Origin fixing in P4₁2₁2: limits and scaling

Conventions and model

Lattices are primitive, coordinates x are fractional, H = (h,k,l), and F(H) = ∫ρ exp(2πiH·x) dV = |F| exp(iφ) over one cell. α-Cristobalite is modelled by its silicon substructure: four Gaussian atoms of unit weight and rms width s per axis, at (u,u,0), (−u,−u,½), (½−u,½+u,¼) and (½+u,½−u,¾). We assume a = 5 Å, c = 7 Å and u = 0.3; all numbers belong to this model. With θ = 2πu and plane spacing d, F = G exp(−2π²s²/d²), where

G = 2iˡ cos[(h+k)θ − lπ/2] + 2(−1)ʰ⁺ᵏ cos[(h−k)θ − lπ/2].  (1)

1. Invariants and seminvariants

Moving the origin to x₀ = (x₁,x₂,x₃) changes φ by −2πH·x₀. A sum of phases is therefore invariant under every shift precisely when ΣH = 0.

The operation x → Rx + T acquires the extra translation (R − I)x₀, so allowed origins make (R − I)x₀ a lattice vector for every R. A phase sum is a seminvariant if (ΣH)·x₀ is an integer for all of them.

• P1̄ and P2₁2₁2₁: 2x₁, 2x₂ and 2x₃ are integers. The moduli of (h,k,l) are (2,2,2).
• P2₁, unique axis b: 2x₁ and 2x₃ are integers and x₂ is free. The moduli are (2,0,2), where 0 demands Σk = 0.
• P4₁2₁2: the rotations (−y,x,z) and (y,x,−z) make x₁ ± x₂ and 2x₃ integers. The four origins are 0, (½,½,0), (0,0,½) and t = (½,½,½). The moduli of (h+k,l) are (2,2).

Nonzero reflections form a primitive set if their indices, reduced by these moduli, give a square matrix of determinant ±1. Its inverse is an integer matrix, so an allowed shift preserving all their phases is a lattice vector: the set fixes the origin.

2. One origin-defining reflection

Equation (1) gives G(101) = 2(−1+i) sin θ, so φ(101) is 3π/4 or 7π/4, according to the origin. Choosing 3π/4 leaves two origins, 0 and t. They agree on "even" reflections (h+k+l even) and give opposite signs to "odd" ones. Adding 111 completes a primitive set, since the reduced indices (1,1) and (0,1) have determinant 1.

Let p be the odd reflections' share of Σ|F|², omitting H = 0. Averaging the maps for the two surviving origins cancels the odd terms. By Parseval's theorem, the average has correlation coefficient √(1 − p) with the true map.

3. Dimensional analysis

The count of origins involves no length. The dimensionless p depends on u and two ratios,

λ = 4π²s²/a², γ = c/a,

because |F|² = |G|² exp[−λ(h² + k² + l²/γ²)].

4. Narrow atoms

For a shift y and cell volume V = a²c, Poisson summation gives

S(y) = Σ|F|² cos(2πH·y) = V(4πs²)^(−3/2) Σ exp(−r²/4s²).

Here r runs over distances from the four atoms, shifted by y, to all atoms of the crystal. Since F(0) = 4,

p = [S(0) − S(t)]/(2[S(0) − 16]).

For y = 0 the shortest distance is zero. For y = t it is D = 2√2 a|u − ¼| = 0.707 Å. The next distance is L = √[(1−2u)²a² + c²/16] = 2.66 Å for y = t, and is larger for y = 0. For s ≪ L, dropping terms of order exp(−L²/4s²),

p ≈ [1 − exp(−D²/4s²)]/[2(1 − η)], η = 4(4πs²)^(3/2)/V.  (2)

For s ≪ D, p ≈ ½(1 + η). The correction scales as s³, and the correlation tends to 1/√2.

For D ≪ s ≪ L,

p ≈ (D²/8s²)(1 − D²/8s² + η).

The leading terms of these two regimes cross at s₁ = D/2 = 0.354 Å.

As u → ¼ at fixed s, p vanishes as (u − ¼)². At u = ¼, t is a translation of the substructure, and the two surviving origins give the same map.

5. Broad atoms

For λ ≫ 1 the shells of largest d dominate. Equation (1) extinguishes h00 for odd h, and 00l unless 4 divides l. For the assumed γ the first shells are 101, 110, 111 and 102, with multiplicities 8, 4, 8, 8 and |G|² = 8 sin²θ, 16 cos⁴θ, 4 sin²2θ, 16 cos²θ. Relative to the 101 shell, the others contribute

111: A = 2 cos²θ exp(−λ),
102: B = 2 cot²θ exp(−3λ/γ²),
110: C = (cos⁴θ/sin²θ) exp[−λ(1 − 1/γ²)].

Hence

p ≈ (A + B)/(1 + A + B + C) = A(1 + B/A − C + …).  (3)

The correlation tends to 1. The decay scale λ = 1 corresponds to s₂ = a/2π = 0.796 Å.

For general γ and sin 2θ ≠ 0, p ∝ exp(−μλ) as λ → ∞, where μ is the difference in a²/d² between the first odd and first even shells. Crossovers occur where shells exchange order:

Range of γ | even | odd | μ
below 1/√3 | 110 | 210 | 3
1/√3 to 1 | 110 | 111 | 1/γ²
1 to √3 | 101 | 111 | 1
√3 to √15 | 101 | 102 | 3/γ²
above √15 | 004 | 102 | 1 − 12/γ²

The model, with γ = 1.40, lies in the middle range.

6. Numbers

For assumed widths s, the values of p are:

s (Å) | direct sum | equation (2) | ratio in (3)
0.10 | 0.501 | 0.501 | –
0.35 | 0.334 | 0.334 | –
0.50 | 0.225 | 0.225 | –
0.80 | 0.111 | 0.185 | 0.102
1.20 | 0.0258 | – | 0.0254
2.00 | 3.58 × 10⁻⁴ | – | 3.58 × 10⁻⁴

At s = 0.35 Å, fixing φ(101) alone leaves 33.4 % of Σ|F|² in reflections of undetermined sign, and the averaged map has correlation 0.816. Fixing φ(111) as well selects a single origin.

Over what range of widths does each approximation hold? The plot follows p against s for a = 5 Å, c = 7 Å and u = 0.3: the direct sum falls from about ½, and the narrow-atom equation (2) tracks it through the crossover at s₁ = 0.354 Å and beyond s = 0.50 Å, before turning upward as η grows. The broad-atom ratio in (3) is too small for narrow atoms, but approaches the direct sum from below as s increases.

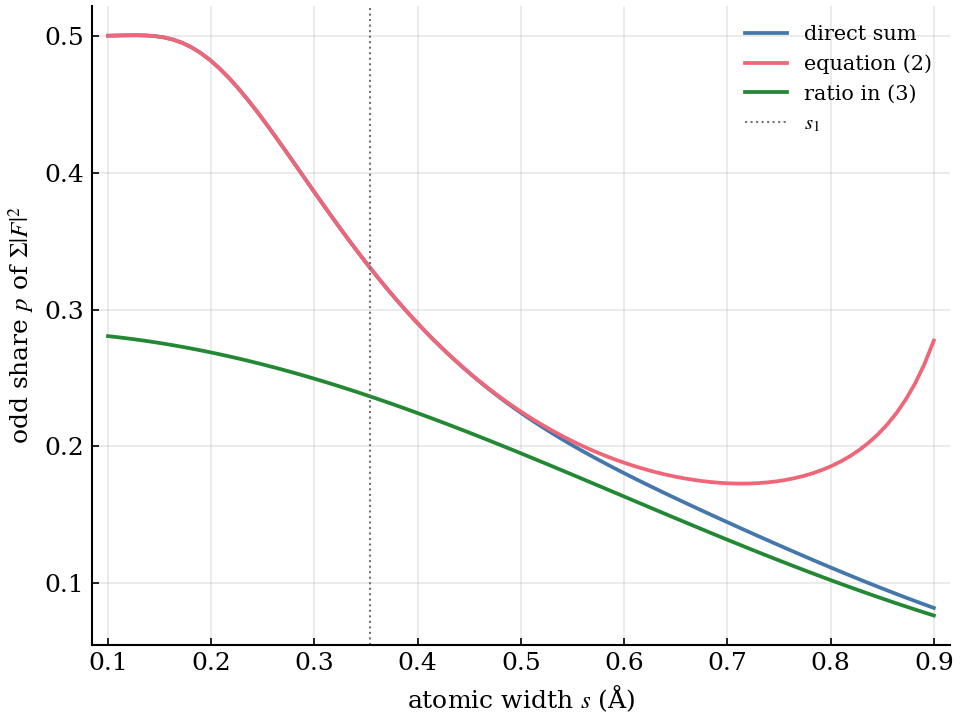

